\section*{How much trichlorosilane can a condenser take out of hydrogen?}

\textbf{Student:} An exhaust of hydrogen with a little trichlorosilane passes through a condenser. If I make the condenser long enough, why can't I collect all the trichlorosilane?

\textbf{Lecturer:} Because condensation stops while some vapour is left, and the hydrogen carries that vapour out. To find how much, I need premises:
\begin{itemize}
\item The gas is an ideal mixture at constant total pressure $P$. The feed has mole fraction $y_0$ of trichlorosilane, with $0<y_0<1$, and contains no liquid.
\item Hydrogen does not dissolve in the condensate, and nothing reacts. The condensate is pure liquid with a flat surface.
\item The molar volume of the liquid is set to zero, so its chemical potential $\mu_l$ depends on temperature $T$ alone.
\item Each parcel of gas stays uniformly mixed, and no work is done on it except by the constant pressure $P$.
\end{itemize}
The saturation pressure $p_s(T)$ is the pressure at which pure vapour and pure liquid coexist. The recovery $R$ is the fraction of the trichlorosilane fed, in moles, that ends up as liquid.

\textbf{Student:} Saturation pressure is defined for the pure substance. Why should it mean anything in a gas that is mostly hydrogen?

\textbf{Lecturer:} In an ideal mixture the chemical potential of the vapour depends on its own partial pressure $p_v$ and on $T$. At $p_v=p_s$ it equals $\mu_l$, by the definition of $p_s$. Hence, with $R_g$ the gas constant,
\begin{equation}
\mu_v=\mu_l+R_gT\ln\frac{p_v}{p_s}. \label{mu}
\end{equation}
The hydrogen raises the pressure on the liquid, but with zero molar volume that leaves $\mu_l$ unchanged.

Now follow a parcel with $c$ moles of hydrogen and, at first, $v_0$ moles of vapour, so that $y_0=v_0/(v_0+c)$. Hold it at $T$ and let $v$ be the vapour still present. The partial pressure is
\begin{equation}
p_v=\frac{v}{v+c}\,P, \label{pv}
\end{equation}
and the liquid amounts to $v_0-v$. With $\mu_c^\circ$ the chemical potential of hydrogen at a reference pressure $p^\circ$, the Gibbs energy of parcel and liquid together is
\begin{equation}
G=v_0\mu_l+vR_gT\ln\frac{vP}{(v+c)p_s}
+c\left[\mu_c^\circ+R_gT\ln\frac{cP}{(v+c)p^\circ}\right]. \label{G}
\end{equation}

\textbf{Student:} In a condenser the liquid drains away. Your parcel seems to keep it.

\textbf{Lecturer:} I count the drained liquid as part of the system. It is pure and at $T$, so each mole contributes $\mu_l$ wherever it sits. Now differentiate (\ref{G}) with respect to $v$:
\begin{equation}
\frac{dG}{dv}=R_gT\left[\ln\frac{vP}{(v+c)p_s}
+v\left(\frac1v-\frac1{v+c}\right)-\frac{c}{v+c}\right].
\end{equation}
The terms after the logarithm are $1-v/(v+c)-c/(v+c)=0$. What remains is
\begin{equation}
\frac{dG}{dv}=R_gT\ln\frac{vP}{(v+c)p_s},\qquad
\frac{d^2G}{dv^2}=\frac{R_gT\,c}{v(v+c)}>0. \label{slope}
\end{equation}

\textbf{Student:} So there is at most one minimum. But a minimum of $G$ is where things settle. Why is it also a limit? Perhaps a clever condenser overshoots it.

\textbf{Lecturer:} Condensation is a step with $dv<0$. At constant $T$ and $P$, with no other work, a spontaneous step cannot raise $G$. If $p_v<p_s$, the slope in (\ref{slope}) is negative, so a step with $dv<0$ gives $dG>0$ and is forbidden. The vapour can therefore condense down to $p_v=p_s$ and no further. If the gas leaves too early, $p_v$ is still above $p_s$ and less has been collected. Equilibrium thus gives the maximum recovery.

\textbf{Student:} Real gas enters warm. Part of it may condense before it reaches $T$.

\textbf{Lecturer:} Then let $T$ be the lowest temperature in the condenser. At a warmer place $T'$ the same argument demands $p_v\ge p_s(T')$ for condensation. For an ideal vapour and a liquid of zero molar volume, the Clausius--Clapeyron equation reads
\begin{equation}
\frac{d\ln p_s}{dT}=\frac{L}{R_gT^2}, \label{cc}
\end{equation}
where $L>0$ is the molar enthalpy of vaporization. So $p_s(T')>p_s(T)$: the warmer place stops condensing earlier, and it cannot push the vapour below the limit set at $T$.

\textbf{Student:} Fine. At the limit the outlet has mole fraction $p_s/P$, and the inlet had $y_0$. The recovery is $1-p_s/(y_0P)$, and we are done.

\textbf{Lecturer:} That compares mole fractions as if the total flow were the same at both ends. It is not, since trichlorosilane has left the gas. The conserved amount is the hydrogen, $c$. Set $p_v=p_s$ in (\ref{pv}) and solve for $v$:
\begin{equation}
vP=(v+c)p_s\quad\Longrightarrow\quad
v_*=c\,\frac{p_s}{P-p_s}. \label{vstar}
\end{equation}
This needs $p_s<P$. From the definition of $y_0$ we also have $c/v_0=(1-y_0)/y_0$. The recovery is $1-v_*/v_0$, so
\begin{equation}
R=1-\frac{1-y_0}{y_0}\,\frac{p_s}{P-p_s}
\qquad\mbox{for } y_0P>p_s. \label{R}
\end{equation}

\textbf{Student:} And how far off was mine?

\textbf{Lecturer:} Put (\ref{R}) over a common denominator:
\begin{equation}
R=\frac{y_0P-p_s}{y_0(P-p_s)}
=\frac{1-p_s/(y_0P)}{1-p_s/P}. \label{compare}
\end{equation}
Your expression is the numerator. It is too low by the factor $1-p_s/P$.

\textbf{Student:} Why attach the condition $y_0P>p_s$? Surely the formula itself tells me when nothing condenses.

\textbf{Lecturer:} Try it with $p_s>P$. The last fraction in (\ref{R}) is then negative, and the formula returns a recovery above 1. So test the condition first. As $v$ falls from $v_0$, the partial pressure (\ref{pv}) falls from $y_0P$. If $y_0P\le p_s$, any condensation would take $p_v$ below $p_s$, which we have ruled out. Hence
\begin{equation}
R=0\qquad\mbox{for } y_0P\le p_s. \label{zero}
\end{equation}
If instead $y_0P>p_s$, then $P>p_s$ follows from $y_0<1$, and (\ref{compare}) lies between 0 and 1. The two cases join at $y_0P=p_s$, where (\ref{compare}) vanishes.

\textbf{Student:} For the emission account I care about what escapes. Could I dilute the exhaust with more hydrogen first, so that the outlet looks cleaner?

\textbf{Lecturer:} Look at (\ref{vstar}). At given $T$ and $P$ the escaping amount is proportional to $c$. Adding hydrogen ahead of the condenser raises the emission, until $v_*$ reaches $v_0$ and everything escapes. The saturated outlet has the mole fraction $p_s/P$ in the meantime, so it does not even look cleaner. Cooling does help:
\begin{equation}
\frac{\partial R}{\partial p_s}=-\frac{1-y_0}{y_0}\,\frac{P}{(P-p_s)^2}<0,
\end{equation}
and by (\ref{cc}) a lower $T$ means a lower $p_s$.

\textbf{Student:} Then give me a number.

\textbf{Lecturer:} Take 100 mol of feed with $y_0=0.05$ at $P=100$ kPa, and a lowest temperature of 210 K. For $p_s$ I use a model of trichlorosilane with assumed parameters: a saturation pressure $p_r=100$ kPa at $T_r=305$ K, and a constant $L=27$ kJ/mol. Integrating (\ref{cc}) from $T_r$ to $T$ gives
\begin{equation}
p_s(T)=p_r\exp\left[-\frac{L}{R_g}\left(\frac1T-\frac1{T_r}\right)\right]. \label{ps}
\end{equation}
At 210 K this is 0.809 kPa.

\textbf{Student:} First the condition, then. The partial pressure in the feed is $y_0P=5$ kPa, which is larger, so liquid can form.

\textbf{Lecturer:} Yes. Setting $p_s(T_d)=y_0P$ in (\ref{ps}) gives the temperature at which condensation becomes possible,
\begin{equation}
T_d=\left[\frac1{T_r}-\frac{R_g}{L}\ln\frac{y_0P}{p_r}\right]^{-1}
=238\ \mathrm{K},
\end{equation}
and the condenser is colder than that. Now the recovery, from (\ref{R}):
\begin{equation}
R=1-\frac{1-0.05}{0.05}\,
\frac{0.809}{100-0.809}=0.845.
\end{equation}

\textbf{Student:} My shortcut would have given 0.838.

\textbf{Lecturer:} Lower, as (\ref{compare}) requires. In amounts, the feed brings 5 mol of trichlorosilane. At most 4.22 mol of it becomes liquid, and at least 0.775 mol leaves with the hydrogen. These values belong to the model with its assumed $p_r$, $T_r$ and $L$. Within the stated premises, a longer condenser at the same lowest temperature and pressure cannot improve on them.

Temperature $T$, the lowest in the condenser, is varied in the plot of the maximum recovery $R$ for three feed mole fractions $y_0$, with $P=100$ kPa and the model parameters $p_r$, $T_r$ and $L$ held fixed. Each curve falls as $T$ rises, reaches zero at its own $T_d$ and stays there. The leaner the feed, the colder the condenser must be before anything condenses; the vertical line marks the 210 K of our example.

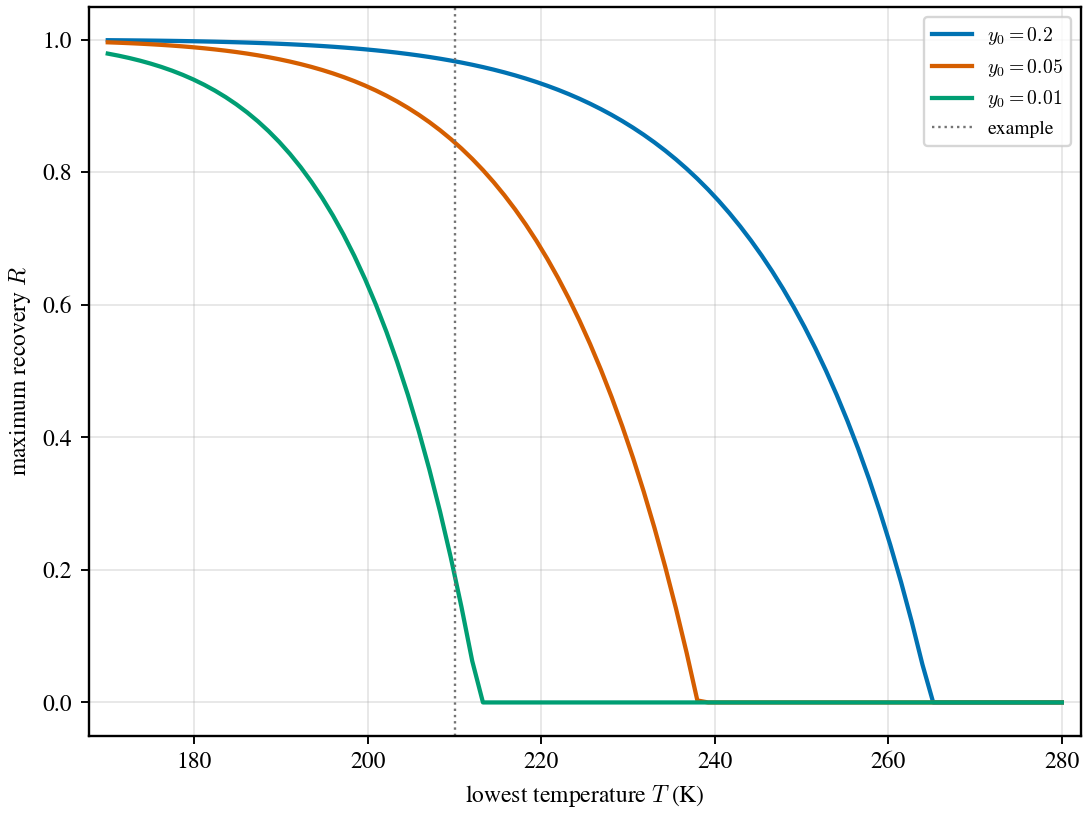

